## Model and conventions

Take an oxide of thickness $d$ = 10 nm, with electrons trapped in a sheet near the anode. $V>0$ is the voltage across the oxide and $F$ the field magnitude at the cathode. The assumed sheet density is $N$ = 10¹³ cm$^{-2}$, the assumed distance from the anode $y$ = 2 nm and the assumed relative permittivity $\varepsilon_r$ = 3.9. The charge stays fixed during the sweep.

By Gauss's law the field beyond the sheet is $F+qN/(\varepsilon_r\varepsilon_0)$. Hence $V=Fd+qNy/(\varepsilon_r\varepsilon_0)$, or

$$F=\frac{V-V_0}{d},\qquad V_0=\frac{qNy}{\varepsilon_r\varepsilon_0},$$

with $V_0$ = 0.928 V. For a triangular barrier of height $\phi$ (an energy) and tunnelling mass $m$, the current density is taken as

$$J=AF^2e^{-B/F},\qquad B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar q},$$

with $A$ constant. Assume $\phi$ = 3 eV and $m$ = 0.4 free-electron masses. At 9 V the tunnelling distance $\phi/(qF)$ is 3.72 nm, and it shrinks as $V$ rises. It ends before the sheet, so the barrier is triangular along the path.

The task is to find the apparent barrier at $V$ = 10 V when the local slope $S$ of $\ln(J/V^2)$ against $1/V$ is read as $-Bd$, with $m$ known.

## Wrong attempt

**This attempt is wrong.** Let $x=1/V$ and $r=V/(V-V_0)$. Then $B/F=Bd\,xr$, and

$$\ln\frac{J}{V^2}=\ln\frac{A}{d^2}-2\ln r-Bd\,xr.$$

The logarithm contributes $-2V_0r$ to the slope. The exponent is taken to contribute $-Bd\,r$, so

$$S_{\text{wrong}}=-(Bd\,r+2V_0r).$$

The apparent barrier comes out as 3.22 eV, an error of 0.219 eV. **Both values are wrong.**

## The symptom

Compute $\ln(J/V^2)$ from the current law at 9 V and 11 V. The chord between the two points has slope −275.4 V. A chord slope is the average of the local slope over the interval in $1/V$.

The magnitude of $S_{\text{wrong}}$ falls as $V$ rises, so its largest value on the interval is the one at 9 V, which is 252.4 V. The chord is steeper than that, which no average of $S_{\text{wrong}}$ can be.

## The faulty line

The fault is $\dfrac{d(xr)}{dx}=r$, which holds $r$ constant. But $r=1/(1-V_0x)$ depends on $x$, with $dr/dx=V_0r^2$. The product rule gives

$$\frac{d(xr)}{dx}=r+xV_0r^2=r^2\left[(1-V_0x)+V_0x\right]=r^2.$$

## Mended derivation

The exponent therefore contributes $-Bd\,r^2$, while the logarithm still contributes $-2V_0r$:

$$S=-\left[\frac{Bd\,V^2}{(V-V_0)^2}+\frac{2V_0V}{V-V_0}\right].$$

Since $B\propto\phi^{3/2}$, reading $|S|$ as $Bd$ gives

$$\frac{\phi_{\text{app}}}{\phi}=\left(\frac{|S|}{Bd}\right)^{2/3}=\left(r^2+\frac{2V_0r}{Bd}\right)^{2/3}.$$

## Size of the error

At 10 V, $r$ = 1.102 and $Bd$ = 224.5 V, so $S$ = −274.8 V. The apparent barrier is 3.43 eV, which is 0.433 eV above the assumed 3 eV. The slip predicts an excess of 0.219 eV, or 51% of the correct one. These values belong to the model with its assumed parameters.

Sheet density $N$ is varied in the plot of the apparent barrier, with $V$ = 10 V, $d$ = 10 nm, $y$ = 2 nm, $\varepsilon_r$ = 3.9, $\phi$ = 3 eV and $m$ = 0.4 free-electron masses held fixed. Both curves start at the assumed barrier when there is no trapped charge and rise with $N$. The wrong attempt stays below the correct result, and the gap between them widens.

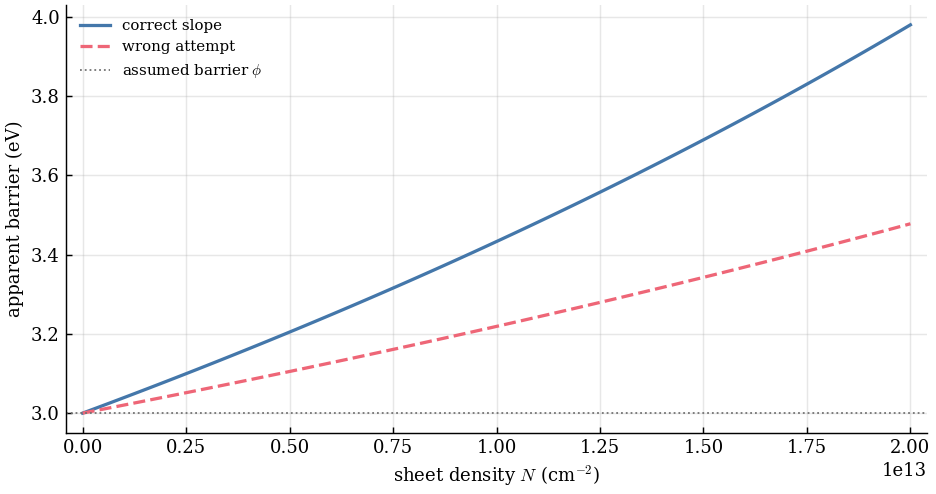

